\section*{Vibrational formation entropy of a vacancy from cut springs}

\subsection*{Model and conventions}

I want the entropy that lattice vibrations contribute to forming one vacancy in a diamond lattice. Every atom has mass $m$ and is joined to its four nearest neighbours by unstressed central springs of stiffness $\kappa$. In the Einstein model each atom moves while all others stay at their mean sites. If $\mathbf u$ is its displacement and $\mathbf n_j$ are the unit vectors along its bonds, its potential energy is
\begin{equation}
U=\tfrac12\sum_j \kappa_j(\mathbf n_j\cdot\mathbf u)^2=\tfrac12\,\mathbf u^{T}K\mathbf u,\qquad K=\sum_j\kappa_j\,\mathbf n_j\mathbf n_j^{T}.
\end{equation}
A spring therefore enters the matrix $K$ of both atoms it joins.

For the bond directions I take
\begin{equation}
\mathbf n_1=\tfrac{(1,1,1)}{\sqrt3},\quad \mathbf n_2=\tfrac{(1,-1,-1)}{\sqrt3},\quad \mathbf n_3=\tfrac{(-1,1,-1)}{\sqrt3},\quad \mathbf n_4=\tfrac{(-1,-1,1)}{\sqrt3}.
\end{equation}
On the other sublattice all four change sign, which leaves the products $\mathbf n_j\mathbf n_j^{T}$ unchanged. Adding the products gives
\begin{equation}
\sum_{j=1}^4\mathbf n_j\mathbf n_j^{T}=\tfrac43 I,\qquad K_0=\tfrac43\kappa I ,
\end{equation}
where $K_0$ belongs to a bulk atom.

The removed atom goes to a reservoir site where it adds the entropy of one bulk atom. The number of atoms is then conserved, and the formation entropy $S_f$ is the sum of the entropy changes of the atoms around the vacancy. I leave out configurational and electronic entropy.

Relaxation multiplies the stiffness of the three remaining bonds of each first neighbour, its back bonds, by a factor $s>0$. Bond directions and all other springs stay as they were.

Now I count the atoms affected. With bond length $d$ and the vacancy at the origin, the first neighbours sit at $d\,\mathbf n_i$. Their back bonds end at $d(\mathbf n_i-\mathbf n_j)$ with $j\neq i$. These 12 vectors are distinct, so there are 12 second neighbours, and each holds one altered spring. Two groups change:
\begin{itemize}
\item 4 first neighbours, each with one bond cut and three bonds scaled by $s$;
\item 12 second neighbours, each with one bond scaled by $s$ and three unchanged.
\end{itemize}

The result I derive twice is
\begin{equation}
\boxed{\,S_f=4k_B\ln2-6k_B\ln s-6k_B\ln\frac{1+3s}{4}\,}
\end{equation}
The second term comes from the first neighbours, the third from the far ends of the same back bonds.

\subsection*{Route 1: phase space and determinants}

For one atom with a positive definite $K$, the classical partition function is
\begin{equation}
Z=\frac1{h^3}\int d^3p\,d^3u\;e^{-p^2/2mk_BT-\mathbf u^{T}K\mathbf u/2k_BT}
=\left(\frac{k_BT}{\hbar}\right)^3\frac{m^{3/2}}{\sqrt{\det K}} .
\end{equation}
With $F=-k_BT\ln Z$ and temperature-independent springs,
\begin{equation}
S=-\frac{\partial F}{\partial T}=k_B\ln Z+3k_B .
\end{equation}
Mass and temperature cancel when I compare an atom near the vacancy with a bulk atom:
\begin{equation}
\Delta S=-\frac{k_B}{2}\ln\frac{\det K}{\det K_0}.
\end{equation}

For a first neighbour, let $\mathbf n$ lie along the cut bond. The three back bonds give
\begin{equation}
K_1=s\kappa\left(\tfrac43I-\mathbf n\mathbf n^{T}\right).
\end{equation}
Its eigenvalues are $\tfrac13s\kappa$ along $\mathbf n$ and $\tfrac43s\kappa$ twice across it. Hence
\begin{equation}
\frac{\det K_1}{\det K_0}=\frac{s^3}{4},\qquad
\Delta S_1=k_B\ln2-\tfrac32k_B\ln s .
\end{equation}

For a second neighbour, let $\mathbf n$ lie along its altered bond. Then
\begin{equation}
K_2=\kappa\left[\tfrac43I+(s-1)\mathbf n\mathbf n^{T}\right],
\end{equation}
with eigenvalues $\kappa(s+\tfrac13)$ along $\mathbf n$ and $\tfrac43\kappa$ twice across it. So
\begin{equation}
\frac{\det K_2}{\det K_0}=\frac{1+3s}{4},\qquad
\Delta S_2=-\tfrac12k_B\ln\frac{1+3s}{4}.
\end{equation}
The sum $4\Delta S_1+12\Delta S_2$ is the boxed result.

\subsection*{Route 2: reversible work on the springs}

Here I evaluate neither a partition function nor a determinant. I change the springs slowly at fixed $T$ and add up the work. If a parameter $\lambda$ controls the stiffness, the reversible isothermal work gives
\begin{equation}
\frac{dF}{d\lambda}=\left\langle\frac{\partial U}{\partial\lambda}\right\rangle ,
\end{equation}
and the equipartition theorem supplies the averages.

\textbf{Cutting a bond.} I give the bond of a first neighbour towards the vacancy the stiffness $\lambda\kappa$ and take $\lambda$ from 1 to 0, with the back bonds still at $\kappa$. The displacement $u_n=\mathbf n\cdot\mathbf u$ decouples from the transverse ones and has stiffness $\kappa(\lambda+\tfrac13)$. Equipartition gives
\begin{equation}
\langle u_n^2\rangle=\frac{k_BT}{\kappa(\lambda+\frac13)},\qquad
\frac{dF}{d\lambda}=\frac{\kappa}{2}\langle u_n^2\rangle=\frac{k_BT}{2(\lambda+\frac13)} .
\end{equation}
Integration yields
\begin{equation}
\Delta F_{\rm cut}=\frac{k_BT}{2}\int_1^0\frac{d\lambda}{\lambda+\frac13}
=\frac{k_BT}{2}\ln\frac14=-k_BT\ln2 .
\end{equation}

\textbf{Stiffening the back bonds, near end.} The bond is now cut, and I scale the three back bonds by $\sigma$ from 1 to $s$. The whole potential energy of the first neighbour is proportional to $\sigma$, so $\partial U/\partial\sigma=U/\sigma$. The three back-bond directions are linearly independent. Thus $U$ contains three quadratic degrees of freedom and $\langle U\rangle=\tfrac32k_BT$:
\begin{equation}
\Delta F_{\rm near}=\int_1^s\frac{3k_BT}{2\sigma}\,d\sigma=\tfrac32k_BT\ln s .
\end{equation}

\textbf{Stiffening the back bonds, far end.} A second neighbour has one bond of stiffness $\sigma\kappa$ and three of stiffness $\kappa$. This is the arrangement of the cutting step with $\lambda$ replaced by $\sigma$, so
\begin{equation}
\Delta F_{\rm far}=\frac{k_BT}{2}\int_1^s\frac{d\sigma}{\sigma+\frac13}
=\frac{k_BT}{2}\ln\frac{1+3s}{4}.
\end{equation}

Each free energy change is proportional to $T$, so $\Delta S=-\partial\Delta F/\partial T=-\Delta F/T$. Therefore
\begin{equation}
S_f=-\frac{4\Delta F_{\rm cut}+4\Delta F_{\rm near}+12\Delta F_{\rm far}}{T},
\end{equation}
which is again the boxed result.

\subsection*{Numbers for the diamond vacancy}

I use an assumed stiffness factor $s=1.05$ and a temperature of 2500 K. This lies above the Debye temperature of diamond, $\theta_D=2250$ K (compiled value, R{\aa}sander 2015). The terms are:

\begin{center}
\begin{tabular}{lr}
Contribution & Entropy in units of $k_B$\\ \hline
Four cut bonds & $2.77$\\
Back bonds, first neighbours & $-0.293$\\
Back bonds, second neighbours & $-0.221$\\ \hline
Sum $S_f$ & $2.26$
\end{tabular}
\end{center}

The sum equals 18.8 J/(mol K), and $TS_f$ is 0.487 eV per vacancy. These are values of the spring model.

For dilute, non-interacting vacancies the equilibrium site fraction contains the factor
\begin{equation}
e^{S_f/k_B}=16\left[\frac{4}{s(1+3s)}\right]^6 .
\end{equation}
It is 16 for $s=1$ and 9.57 for the assumed stiffening. Both relaxation terms fall as $s$ grows, so $S_f$ changes sign once, where $s(1+3s)=4\cdot2^{2/3}$. The positive root is
\begin{equation}
s_0=\frac{-1+\sqrt{1+48\cdot2^{2/3}}}{6}=1.30.
\end{equation}

Solving $S_f=0$ for $s$ is shown here graphically, with the classical $S_f$ and the separate contributions of the 4 first and 12 second neighbours plotted against the stiffness factor. All three curves fall as the back bonds stiffen. At $s_0$ the first neighbours still contribute a positive entropy, which the negative contribution of the second neighbours exactly cancels.

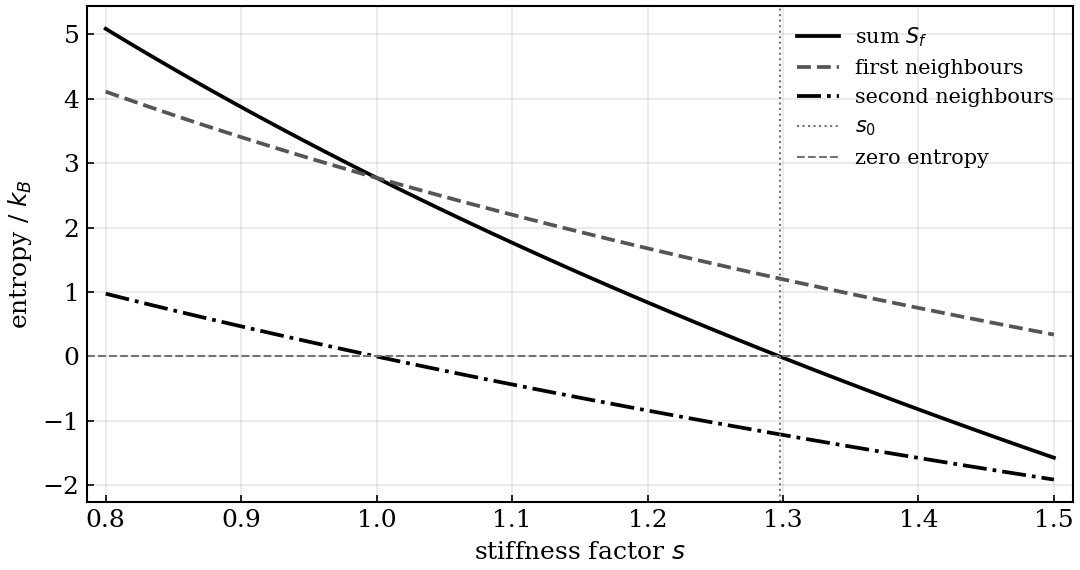

To check the classical step, I give the same oscillators their quantum entropy. One mode of frequency $\omega$ has entropy $k_B\,q(x)$ with
\begin{equation}
q(x)=\frac{x}{e^x-1}-\ln(1-e^{-x}),\qquad x=\frac{\hbar\omega}{k_BT},
\end{equation}
and $q(x)\to1-\ln x$ as $x\to0$. With $x$ now denoting the bulk Einstein mode, the eigenvalues from Route 1 give
\begin{equation}
\begin{aligned}
\frac{S_f^{\rm q}}{k_B}={}&4\left[2q(x\sqrt s)+q\!\left(\tfrac12x\sqrt s\right)-3q(x)\right]\\
&+12\left[q\!\left(x\sqrt{\tfrac{1+3s}{4}}\right)-q(x)\right].
\end{aligned}
\end{equation}
I fix the Einstein temperature by matching the mean square frequency of a Debye spectrum:
\begin{equation}
\theta_E^2=\theta_D^2\int_0^1 3w^4\,dw=\tfrac35\theta_D^2,\qquad x=\frac{\theta_E}{T}=0.697.
\end{equation}
This gives $S_f^{\rm q}=2.22\,k_B$, which is 1.9 percent below the classical value.

\subsection*{What each route assumes}

Both routes share these premises: independent harmonic atoms, unstressed central springs between nearest neighbours, fixed bond directions, a temperature-independent $s$ confined to the 12 back bonds, classical statistics, and the bulk-site convention for the removed atom.

Route 1 also takes the canonical phase-space integral with cell $h^3$ and needs a positive definite $K$ in the initial and final states. The cell and the mass cancel because the same atoms are compared before and after.

Route 2 takes the reversible-work relation and equipartition. It needs a stable potential along the whole path. The path meets this condition: with the bond fully cut, the stiffness along $\mathbf n$ is still $\kappa/3$, and it stays positive while the back bonds are scaled. Neither $h$ nor $m$ enters this route.